Dear colleague,

The variance with which a linear filter reads a charge step has a floor set by two numbers, the white noise density $S$ and the growth rate $D$ of the random-walk variance. The floor is $\sqrt{2SD}$, and a two-sided exponential cusp reaches it. Here is the full argument, followed by its value for a silicon drift detector with an anode leakage of 1 pA.

\section*{The record and the premises}

I count charge in electrons and choose the polarity so that an arriving electron raises the record. A packet of $A$ electrons arrives at the known instant $t=0$ on a node that integrates charge without discharging. The record is
\begin{equation}
x(t)=b+A\,\theta(t)+B(t)+n(t),
\label{record}
\end{equation}
where $\theta$ is the unit step and $b$ is an unknown constant baseline. The amplitude $A$ is to be estimated. The two noise terms have zero mean, are uncorrelated with each other, and obey the following conventions.

First, $n$ is white with one-sided density $S$, defined over positive frequencies $f$ in hertz. Its two-sided density is therefore $S/2$, and
\begin{equation}
\langle n(t)\,n(u)\rangle=\frac{S}{2}\,\delta(t-u).
\label{white}
\end{equation}

Second, $B$ is a random walk. Increments over disjoint intervals are uncorrelated, and
\begin{equation}
\big\langle [B(t)-B(u)]^2\big\rangle=D\,|t-u| .
\label{walk}
\end{equation}
I set $B(0)=0$. This costs no generality, because the baseline $b$ absorbs the value of the walk at $t=0$. Neither process needs to be Gaussian, since the argument uses second moments alone.

With charge in electrons, $S$ has the unit electrons$^2$\,s and $D$ the unit electrons$^2$/s. Hence $\sqrt{SD}$ is a variance in electrons$^2$ and $\sqrt{S/D}$ is a time.

\section*{What the filter must satisfy}

A linear filter, read once, forms the number
\begin{equation}
\hat A=\int_{-\infty}^{\infty}w(t)\,x(t)\,dt
\label{estimate}
\end{equation}
with a real weight $w$. Unit step amplitude means that a step of $A$ electrons gives the mean output $A$, whatever the baseline. Inserting \eqref{record} gives two conditions:
\begin{equation}
\int_0^\infty w\,dt=1,\qquad \int_{-\infty}^{\infty}w\,dt=0 .
\label{conditions}
\end{equation}

I take $w$ to be square integrable, because the white noise variance is otherwise infinite. I also take $\int\sqrt{|t|}\,|w|\,dt$ to be finite, which makes the random-walk integrals below converge absolutely. Together these two properties make $w$ itself integrable: square integrability suffices on $|t|\le1$ in any chosen time unit, and the second property suffices outside.

The useful object is the running integral
\begin{equation}
g(t)=\int_t^\infty w(t')\,dt' .
\label{gdef}
\end{equation}
It has a direct meaning. If one electron arrives at time $u$, it adds $\theta(t-u)$ to the record and therefore $\int_u^\infty w\,dt=g(u)$ to the output. So $g(u)$ is the weight given to charge that arrives at $u$. From \eqref{conditions},
\begin{equation}
g(0)=1,\qquad g(t)\to0\ \text{ for } t\to\pm\infty,\qquad w=-g' ,
\label{gprops}
\end{equation}
the last relation holding almost everywhere.

For a causal filter with impulse response $h$, read at time $T$ after the step, the weight is $w(t)=h(T-t)$. A unit step then produces, at delay $s$ after its arrival, the output $g(T-s)$. The pulse you would see on the screen is thus $g$ reversed in time and shifted by $T$.

\section*{The variance as a functional of $g$}

The white contribution follows at once from \eqref{white}:
\begin{equation}
V_n=\frac{S}{2}\int_{-\infty}^{\infty}w^2\,dt=\frac{S}{2}\int_{-\infty}^{\infty}g'^2\,dt .
\label{Vn}
\end{equation}

For the walk we need its covariance. If $t$ and $u$ are both positive, the stretches from $0$ to $t$ and from $0$ to $u$ share an interval of length $\min(t,u)$. The remaining increments are uncorrelated, so
\begin{equation}
\langle B(t)B(u)\rangle=D\min(t,u)=D\int_0^\infty\theta(t-v)\,\theta(u-v)\,dv .
\label{cov}
\end{equation}
If both times are negative, the same reasoning gives $D\min(|t|,|u|)$. If they have opposite signs, the stretches are disjoint and the covariance is zero.

The part of the output variance that comes from positive times is therefore
\begin{equation}
D\int_0^\infty dv\left[\int_v^\infty w(t)\,dt\right]^2=D\int_0^\infty g(v)^2\,dv .
\label{pos}
\end{equation}
The change in the order of integration is allowed because $\min(t,u)\le\sqrt{tu}$, which bounds the double integral of absolute values by $\big(\int\sqrt{|t|}\,|w|\,dt\big)^2$.

For negative times the square bracket becomes $\int_{-\infty}^v w\,dt$. By the second condition in \eqref{conditions} this equals $-g(v)$, and its square is again $g(v)^2$. Adding the two parts to \eqref{Vn} gives
\begin{equation}
V[g]=\int_{-\infty}^{\infty}\left(\frac{S}{2}\,g'^2+D\,g^2\right)dt .
\label{V}
\end{equation}
The two terms compete. White noise penalises a steep $g$, and the walk penalises a wide one.

\section*{The bound}

Write $a=S/2$. On the positive half-line complete the square with a plus sign:
\begin{equation}
a g'^2+Dg^2=\left(\sqrt a\,g'+\sqrt D\,g\right)^2-\sqrt{aD}\,\frac{d}{dt}g^2 .
\label{square1}
\end{equation}
Integrated from $0$ to $\infty$, the last term gives $-\sqrt{aD}\,(0-1)=\sqrt{aD}$. On the negative half-line use a minus sign:
\begin{equation}
a g'^2+Dg^2=\left(\sqrt a\,g'-\sqrt D\,g\right)^2+\sqrt{aD}\,\frac{d}{dt}g^2 .
\label{square2}
\end{equation}
Integrated from $-\infty$ to $0$, the last term again gives $\sqrt{aD}$. Hence
\begin{equation}
V[g]=2\sqrt{aD}+\int_0^\infty\!\left(\sqrt a\,g'+\sqrt D\,g\right)^2dt+\int_{-\infty}^0\!\left(\sqrt a\,g'-\sqrt D\,g\right)^2dt .
\label{identity}
\end{equation}
The two integrals cannot be negative, and $2\sqrt{aD}=\sqrt{2SD}$. This proves
\begin{equation}
V[g]\ \ge\ \sqrt{2SD}
\label{bound}
\end{equation}
for every filter that meets the stated conditions.

Equality requires both squares in \eqref{identity} to vanish. On the right this means $g'=-g/t_0$, and on the left $g'=+g/t_0$, with
\begin{equation}
t_0=\sqrt{\frac aD}=\sqrt{\frac{S}{2D}} .
\label{t0}
\end{equation}
Together with $g(0)=1$ these equations have one solution:
\begin{equation}
g_*(t)=e^{-|t|/t_0},\qquad w_*(t)=\frac{\operatorname{sgn}(t)}{t_0}\,e^{-|t|/t_0} .
\label{cusp}
\end{equation}
The weight $w_*$ satisfies all the conditions placed on $w$, so the bound is attained. In words, the best filter subtracts an exponentially weighted mean of the record before the step from the mirror-image mean after it.

\section*{The same floor from the spectrum}

A second route checks the factor of two. Let $\tilde g(\omega)=\int g(t)\,e^{-i\omega t}dt$. Parseval's theorem turns \eqref{V} into
\begin{equation}
V=\int_{-\infty}^{\infty}\left(D+\frac{S\omega^2}{2}\right)|\tilde g(\omega)|^2\,\frac{d\omega}{2\pi},
\label{Vspec}
\end{equation}
and the condition $g(0)=1$ reads $\int\tilde g\,d\omega/2\pi=1$. The Cauchy--Schwarz inequality, with the factors $\tilde g\,(D+S\omega^2/2)^{1/2}$ and $(D+S\omega^2/2)^{-1/2}$, gives
\begin{equation}
1\le V\int_{-\infty}^{\infty}\frac{1}{D+S\omega^2/2}\,\frac{d\omega}{2\pi}=\frac{V}{\sqrt{2SD}} .
\label{CS}
\end{equation}
This is \eqref{bound} again. The bracket in \eqref{Vspec} is the two-sided noise density of the differentiated record. Its two terms are equal at $\omega=1/t_0$, so the time constant of the cusp can be read from the corner of that spectrum, at the frequency $f=1/(2\pi t_0)$.

\section*{A finite record and a causal filter}

The cusp uses the record at all times. Suppose instead that you keep the stretch from $-T$ to $T$. Then $w$ vanishes outside it, and $g(\pm T)=0$ joins the condition $g(0)=1$. Consider
\begin{equation}
g_T(t)=\frac{\sinh\big[(T-|t|)/t_0\big]}{\sinh(T/t_0)},\qquad |t|\le T .
\label{gT}
\end{equation}
It meets these conditions, and on each side of $t=0$ it solves $a g''=Dg$. Any other admissible function is $g_T+\eta$ with $\eta(0)=\eta(\pm T)=0$. The cross term in the variance is, on the positive side,
\begin{equation}
2\int_0^T(a g_T'\eta'+D g_T\eta)\,dt=2a\big[g_T'\eta\big]_0^T+2\int_0^T(Dg_T-a g_T'')\,\eta\,dt=0 ,
\label{cross}
\end{equation}
and it vanishes on the negative side in the same way. So $V[g_T+\eta]=V[g_T]+V[\eta]\ge V[g_T]$, and $g_T$ is the best choice.

Its variance follows from one more integration by parts. The positive side gives $a[g_Tg_T']_0^T=-a\,g_T'(0^+)=(a/t_0)\coth(T/t_0)$. With the equal contribution of the negative side,
\begin{equation}
V_T=\sqrt{2SD}\;\coth\frac{T}{t_0} .
\label{coth}
\end{equation}
A causal filter read at the delay $T$ after the step can realise this weight, because it needs no data later than $T$. As $T$ grows, $V_T$ falls towards $\sqrt{2SD}$. Causality thus costs delay, and the floor can be approached as closely as desired.

\section*{Two filters measured against the floor}

\emph{A cusp with the wrong time constant.} For $g=e^{-|t|/\tau}$ the integrals in \eqref{V} give
\begin{equation}
V(\tau)=\frac{S}{2\tau}+D\tau=\frac{\sqrt{2SD}}{2}\left(\frac{t_0}{\tau}+\frac{\tau}{t_0}\right).
\label{detuned}
\end{equation}
At $\tau=t_0$ the white noise and the walk contribute equally. A time constant wrong by a factor of 2, in either direction, multiplies the variance by $5/4$.

\emph{A difference of two plain averages.} Average the record over a time $T_{\rm a}$ after the step and subtract the average over an equal time before it. Then $w=\pm1/T_{\rm a}$, and $g=1-|t|/T_{\rm a}$ is a triangle. Equation \eqref{V} gives
\begin{equation}
V_\triangle=\frac{S}{T_{\rm a}}+\frac{2DT_{\rm a}}{3} .
\label{triangle}
\end{equation}
Setting the derivative with respect to $T_{\rm a}$ to zero gives $T_{\rm a}=\sqrt{3S/(2D)}=\sqrt3\,t_0$, and there
\begin{equation}
V_{\triangle,\min}=\frac{2}{\sqrt3}\,\sqrt{2SD} .
\label{trimin}
\end{equation}
The best pair of plain averages therefore has a standard deviation larger than that of the cusp by the factor $(4/3)^{1/4}$, or 1.075.

\section*{Why the unknown baseline matters}

The second condition in \eqref{conditions} is a real premise. Suppose you knew $b$, the noise-free level just before the step, and subtracted it. The weight would no longer need zero area. You could choose $w=e^{-t/t_0}/t_0$ for $t>0$ and $w=0$ for $t<0$, which still has unit response to the step. Its variance is
\begin{equation}
\frac{S}{4t_0}+\frac{Dt_0}{2}=\frac12\sqrt{2SD},
\label{known}
\end{equation}
half the floor. The other half of $\sqrt{2SD}$ is the price of learning the level before the step from a noisy, wandering record.

\section*{From leakage and amplifier noise to $S$ and $D$}

Let the anode leakage $I$ consist of electrons that arrive independently at a constant mean rate $I/q$, with $q$ the elementary charge. Their number in an interval is then Poisson distributed, with variance equal to its mean, and the numbers in disjoint intervals are uncorrelated. After subtraction of the known mean ramp $It/q$, the leakage charge satisfies \eqref{walk} with
\begin{equation}
D=\frac{I}{q} .
\label{D}
\end{equation}
If the ramp is left in the record, the cusp output acquires the constant offset $(I/q)\int g_*\,dt=2It_0/q$, which must be subtracted afterwards. Its variance is unchanged.

Let the amplifier add white voltage noise of one-sided density $v_n^2$ in series with a node of total capacitance $C$. One electron moves the node by $q/C$, so in electrons
\begin{equation}
S=\left(\frac{C v_n}{q}\right)^2 .
\label{S}
\end{equation}
Inserting \eqref{D} and \eqref{S} in \eqref{t0} and \eqref{bound} gives
\begin{equation}
t_0=\frac{C v_n}{\sqrt{2qI}},\qquad \sigma_{\min}^2=\frac{C v_n\sqrt{2I}}{q^{3/2}} .
\label{device}
\end{equation}
At fixed $C$ and $v_n$ the smallest standard deviation $\sigma_{\min}$ varies as $I^{1/4}$. Halving it by cooling the leakage away would require $I$ to fall by a factor of 16, whereas a reduction of $C$ by a factor of 4 does the same.

\section*{The drift detector with 1 pA}

Take a model silicon drift detector with the given leakage $I=1$ pA, an assumed total anode capacitance $C=100$ fF and an assumed white noise of root density $v_n=2$ nV/$\sqrt{\text{Hz}}$. The packet is taken to arrive as a sharp step at a known time, and leakage and amplifier noise are the two noise sources. The results belong to this model.

From \eqref{D} the walk grows at $D=6.24$ electrons$^2$ per microsecond, and from \eqref{S} the white density is $S=1.56$ electrons$^2$ times microseconds. The cusp time constant is
\begin{equation}
t_0=\sqrt{\frac{S}{2D}}=353\ \text{ns},
\label{t0num}
\end{equation}
and the smallest variance is
\begin{equation}
\sigma_{\min}^2=\sqrt{2SD}=4.41\ \text{electrons}^2,\qquad \sigma_{\min}=2.10\ \text{electrons}.
\label{signum}
\end{equation}
If the record is cut at 1000 ns on either side of the step, \eqref{coth} raises the standard deviation to 2.107 electrons, against 2.100 for the unlimited record. The best difference of plain averages uses $T_{\rm a}=612$ ns on each side and gives 2.26 electrons. With this leakage, capacitance and amplifier noise, no linear filter that rejects an unknown baseline can bring the standard deviation below the value in \eqref{signum}.

The plot below shows the standard deviation of the three filters against their time parameters, the cusp constant $\tau$, the averaging time $T_{\rm a}$ and the half-length $T$ of the record, with $I=1$ pA, $C=100$ fF and $v_n=2$ nV/$\sqrt{\text{Hz}}$ held fixed. The cusp touches the floor only at $\tau=t_0=353$ ns, while the plain averages stay above it even at their minimum. The best filter on a finite record falls towards the floor as $T$ grows.

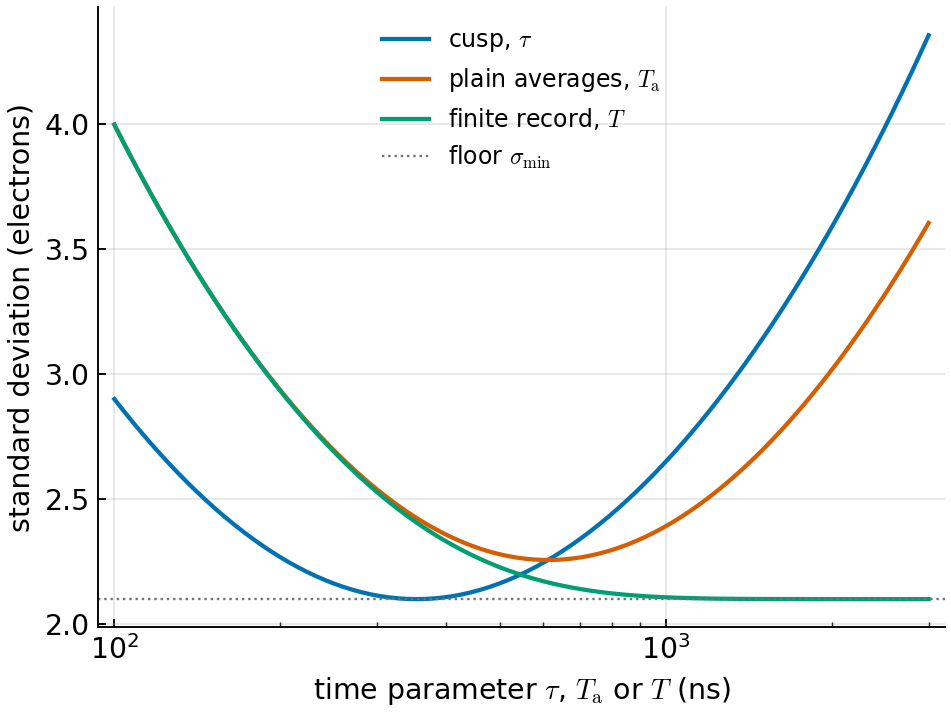

